REGENERATION OF A LATCH BEHIND RESISTIVE BITLINE ISOLATION

Conventions
- Two cross-coupled inverters form the latch of a DRAM sense amplifier. Its nodes 1 and 2 carry the voltages v1 and v2. The bitlines carry u1 and u2.
- All four voltages are deviations from the balanced operating point, at which both sides are equal and no node moves.
- Each latch node has a capacitance Cn to a fixed potential, each bitline a capacitance CB. An isolation transistor, treated as a linear resistor R, joins each latch node to its bitline.
- The latch sends the current −gm v2 − gd v1 into node 1 and −gm v1 − gd v2 into node 2, with gm > 0 and gd ≥ 0.
- The net transconductance per side is g = gm − gd, and g > 0.
- Both sides are identical. All elements are linear and constant in time from t = 0, when the latch is switched on.
- A prime on a voltage means d/dt. The abbreviation τ = R CB is used throughout.

PROBLEM 1. From four nodes to two

Show that the differences v = v1 − v2 and u = u1 − u2 obey two equations of their own, and that the sums of the voltages die out.

Solution
Current balance on side 1:

Cn v1′ = −gm v2 − gd v1 − (v1 − u1)/R
CB u1′ = (v1 − u1)/R

Side 2 follows by exchanging the indexes 1 and 2. Subtract side 2 from side 1. The latch currents combine to

−gm v2 − gd v1 + gm v1 + gd v2 = (gm − gd)(v1 − v2) = g v.

Hence

(1) Cn v′ = g v − (v − u)/R
(2) CB u′ = (v − u)/R

The capacitances and the resistance in (1) and (2) are those of one side, although v and u are full differences. Both members of each equation are differences, so no factor 2 appears.

For the sums w = v1 + v2 and z = u1 + u2, addition gives

Cn w′ = −(gm + gd) w − (w − z)/R
CB z′ = (w − z)/R

Take E = (Cn w² + CB z²)/2. Multiply the first equation by w, the second by z, and add:

E′ = −(gm + gd) w² − (w − z)²/R.

The right side is negative unless w = z = 0. E is a positive quadratic form and its rate of change is a negative one, so E decays to zero. Growth can therefore come from the difference equations alone.

PROBLEM 2. The growth polynomial

Find the values λ for which (1) and (2) have a solution v = V exp(λt), u = U exp(λt) that is not zero throughout.

Solution
Equation (2) gives CB λ U = (V − U)/R, that is

(1 + λτ) U = V.

If V were zero, (1) would force U = 0 as well. So V ≠ 0, hence 1 + λτ ≠ 0, and

(3) U/V = 1/(1 + λτ).

Add (1) and (2). The current through R cancels:

Cn v′ + CB u′ = g v.

This is the charge balance of one side: what the latch delivers is stored on the node and on the bitline. Insert the exponentials and (3):

(4) λ [Cn + CB/(1 + λτ)] = g.

Multiply by 1 + λτ:

Cn λ + Cn τ λ² + CB λ = g + g τ λ.

Collect powers and restore τ = R CB:

(5) R CB Cn λ² + (CB + Cn − g R CB) λ − g = 0.

Units: each term of (5) is a conductance. R CB is a time, Cn λ² is a conductance per time, and a capacitance times λ is a conductance.

PROBLEM 3. One growing mode

Show that for finite R > 0 equation (5) has one positive and one negative root. Write both down.

Solution
Let b = CB + Cn − g R CB. The discriminant is

D = b² + 4 g R CB Cn > 0,

so both roots are real. Their product is −g/(R CB Cn) < 0, so they have opposite signs. Call them s and −q, with s > 0 and q > 0:

(6) s = (−b + √D)/(2 R CB Cn)
(7) q = (b + √D)/(2 R CB Cn)

The term −g in (5) guarantees the growing root for every R > 0. A larger bitline capacitance or a different resistance changes the rate, but cannot remove the growth under the stated premises.

By (3) the growing mode has u/v = 1/(1 + sτ), a number between 0 and 1. The bitline difference has the sign of the node difference and is smaller.

For the decaying mode, use (4) with λ = −q:

Cn + CB/(1 − qτ) = −g/q < 0.

So 1 − qτ < 0, and u/v is negative. In this mode node and bitline differences have opposite signs, and the resistor lets them discharge each other.

PROBLEM 4. The load seen by the latch, and the two ends

Read (4) as a latch driving an effective capacitance. Bound the rate s, and find its limits for R → 0 and R → ∞.

Solution
At λ = s, equation (4) becomes

(8) s = g/Ceff, with Ceff = Cn + CB/(1 + sτ).

The bitline counts with the fraction 1/(1 + sτ), which by (3) is its share of the node's motion. For finite R > 0 this fraction lies between 0 and 1, therefore

(9) g/(CB + Cn) < s < g/Cn.

Limit R → 0. By (9), s stays below g/Cn, a bound without R. So sτ = s R CB → 0, the fraction tends to 1, and

s → g/(CB + Cn).

At R = 0 itself, u = v, and the charge balance reads (Cn + CB) v′ = g v. Its rate is the same value.

Limit R → ∞. By (9), s stays above g/(CB + Cn), again a bound without R. So sτ → ∞, the fraction tends to 0, and

s → g/Cn.

The ratio of the two ends is 1 + CB/Cn. This is the largest factor by which isolation can raise the rate at fixed g, Cn and CB.

PROBLEM 5. The rate rises all the way

Show that s increases with R at every R > 0. Find how it leaves the lower end and how it approaches the upper one.

Solution
Define F(s, R) = s Cn + s CB/(1 + s R CB) − g. Equation (8) is F = 0. The partial derivatives are

∂F/∂s = Cn + CB/(1 + sτ)²
∂F/∂R = −s² CB²/(1 + sτ)²

Along F = 0, ds/dR = −(∂F/∂R)/(∂F/∂s), so

(10) ds/dR = s² CB² / [Cn (1 + sτ)² + CB].

Numerator and denominator are positive. The rate rises strictly with R, from g/(CB + Cn) towards g/Cn.

Lower end. Put R → 0 and s → g/(CB + Cn) in (10):

s = g/(CB + Cn) + R g² CB²/(CB + Cn)³ + terms of order R².

Upper end. Write (8) as

s Cn = g − 1/[R + 1/(s CB)].

The subtracted term is the conductance of R in series with the bitline, whose capacitance acts on a growing exponential like a resistance 1/(s CB). For R → ∞ the term tends to 1/R with a correction of order 1/R², so

s = g/Cn − 1/(R Cn) + terms of order 1/R².

The leading loss of rate at large R does not contain CB. The bitline then acts as a fixed potential, and R is a plain leak from the latch node.

Tolerance. Multiply (10) by R/s to get the relative change of rate per relative change of resistance:

(11) d ln s/d ln R = sτ CB / [Cn (1 + sτ)² + CB].

PROBLEM 6. What resistance is needed?

(a) Solve for the R that gives a wanted rate s within the bounds (9).
(b) Find the R at which s is the geometric mean of the two ends.
(c) For CB > Cn, find the R at which s is half the upper end.

Solution
(a) Equation (5) is linear in R. Gather the terms with R on one side:

R CB s (g − s Cn) = (CB + Cn) s − g,

(12) R = [(CB + Cn) s − g] / [s CB (g − s Cn)].

By (9) both brackets are positive, so R is positive.

(b) The geometric mean satisfies s² = g²/[Cn (CB + Cn)]. Try the resistance at which the linear coefficient b of (5) vanishes:

(13) Rm = (CB + Cn)/(g CB) = (1/g)(1 + Cn/CB).

There (5) reduces to R CB Cn s² = g, so

s² = g/(Rm CB Cn) = g²/[Cn (CB + Cn)].

This is the required value. Since s rises strictly with R, no other resistance gives it. The sign change of b thus marks the middle of the transition on a logarithmic scale of rate.

(c) Insert s = g/(2 Cn) in (12). The numerator is g (CB − Cn)/(2 Cn). The denominator is g² CB/(4 Cn). Hence

(14) Rh = (2/g)(1 − Cn/CB).

The condition CB > Cn makes Rh positive. It also places g/(2 Cn) above the lower end g/(CB + Cn).

As Cn/CB → 0, Rm → 1/g and Rh → 2/g. In this limit the resistance is to be compared with 1/g, and the bitline capacitance drops out of the comparison.

PROBLEM 7. Starting from a shared signal

Before t = 0 the cell signal has spread over bitline and latch node, so u = v = v0 > 0 at t = 0. Find v(t) and u(t) for finite R > 0. Compare the momentary rate v′/v with s.

Solution
Superpose the two modes:

v(t) = A exp(st) + (v0 − A) exp(−qt).

No current flows through R at t = 0, because u = v. Equation (1) then gives the initial slope v′(0) = g v0/Cn. So

A s − (v0 − A) q = g v0/Cn,

(15) A = v0 (g/Cn + q)/(s + q).

Since s < g/Cn, A > v0. Put B = A − v0 > 0:

(16) v(t) = A exp(st) − B exp(−qt).

The bitline has the same two exponentials. By (3) its growing part has the amplitude ρA with ρ = 1/(1 + sτ). The condition u(0) = v0 fixes the rest:

(17) u(t) = ρA exp(st) + (v0 − ρA) exp(−qt).

Momentary rate. Differentiate (16) and separate the part s v:

v′/v = s + B (s + q) exp(−qt)/v(t).

By (16), v′ = A s exp(st) + B q exp(−qt) > 0, so v increases. The last term therefore falls steadily. At t = 0 it equals g/Cn − s, by (15); for t → ∞ it vanishes. The momentary rate starts at g/Cn for every R > 0 and falls towards s.

Integrate the two bounds s ≤ v′/v ≤ g/Cn from 0 to t:

v0 exp(st) ≤ v(t) ≤ v0 exp(gt/Cn).

The time t1 at which v reaches a target vT > v0 is thus bracketed by

(18) (Cn/g) ln(vT/v0) ≤ t1 ≤ (1/s) ln(vT/v0).

The resistor helps twice: the final rate is higher than at R = 0, and the start is faster still. The head start comes from the time the bitline needs to fall behind the node.

PROBLEM 8. An isolation transistor of 50 kΩ during early sensing

A model sense amplifier has the assumed values CB = 60 fF, Cn = 5 fF and g = 50 µS. The isolation transistor has R = 50 kΩ. The latch starts from an assumed difference v0 = 20 mV, and early sensing is taken to end at an assumed difference vT = 200 mV. The linear equations are assumed to hold up to vT.

(a) Where does R stand in the transition?
(b) Find the regeneration rate and compare it with both ends.
(c) How strongly does the rate depend on R?
(d) When is vT reached, and how far has the bitline moved by then?

Solution
(a) Equation (13) gives Rm = 21.7 kΩ, and (14) gives Rh = 36.7 kΩ. The transistor's resistance exceeds both. The rate therefore lies above the geometric mean of the ends and above half the upper end.

(b) The coefficients are

g R = 2.50
τ = R CB = 3 ns
b = CB + Cn − g R CB = −85 fF
√D = 101 fF

Equation (6) gives

s = 6.20 ns⁻¹, or 1/s = 161 ps.

The ends are g/(CB + Cn) = 0.769 ns⁻¹ and g/Cn = 10 ns⁻¹. Isolation raises the rate by a factor 8.07 over a direct connection, and reaches a fraction 0.620 of the upper end.

Check by (8): the bitline's share is ρ = 1/(1 + sτ) = 0.0510. The effective load is Cn + ρ CB = 8.06 fF, and g divided by this load returns 6.20 ns⁻¹.

Rates of the same model for other resistances:

R = 0: s = 0.769 ns⁻¹
R = 25 kΩ: s = 3.33 ns⁻¹
R = 50 kΩ: s = 6.20 ns⁻¹
R = 100 kΩ: s = 8.04 ns⁻¹
R → ∞: s → 10 ns⁻¹

The rate climbs most steeply around Rm, where it lies midway between its two ends on the logarithmic scale. The curve shows s from (6) against R, with CB = 60 fF, Cn = 5 fF and g = 50 µS held fixed. It flattens towards g/(CB + Cn) at small R and towards g/Cn at large R.

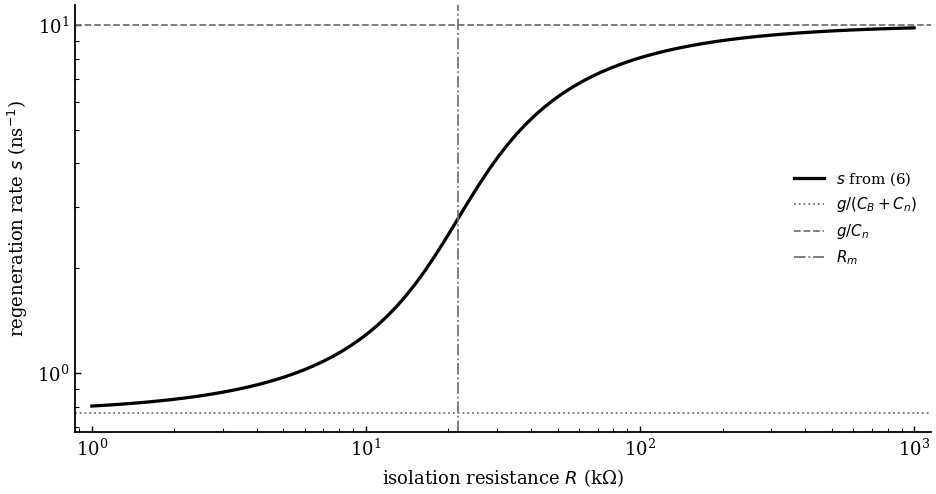

(c) Equation (11) gives d ln s/d ln R = 0.563. To first order, a resistance higher by one percent makes the rate higher by 0.563 percent.

(d) Equation (7) gives q = 0.537 ns⁻¹, and (15) gives A/v0 = 1.56. Setting v(t1) = vT in (16) leaves one equation for t1. Its left side increases with t1, so it has one solution, found numerically:

t1 = 0.307 ns.

The bracket (18) runs from 0.230 ns to 0.371 ns and contains t1.

With R = 0 the difference grows at g/(CB + Cn) from the start, and the same target takes

t = [(CB + Cn)/g] ln(vT/v0) = 2.99 ns.

The isolated latch is faster by a factor 9.76.

At t1, equation (17) gives a bitline difference u = 26.3 mV, against 200 mV on the latch nodes. The latch has amplified the signal while the bitlines have received a small part of the swing: their difference has grown by 6.29 mV, that of the nodes by 180 mV.

Result. For constant g > 0, identical sides and a linear isolation resistance, the latch regenerates at the positive root s of

R CB Cn s² + (CB + Cn − g R CB) s − g = 0,

which rises strictly with R from g/(CB + Cn) at R = 0 towards g/Cn for R → ∞. In the model with R = 50 kΩ this root is 6.20 ns⁻¹.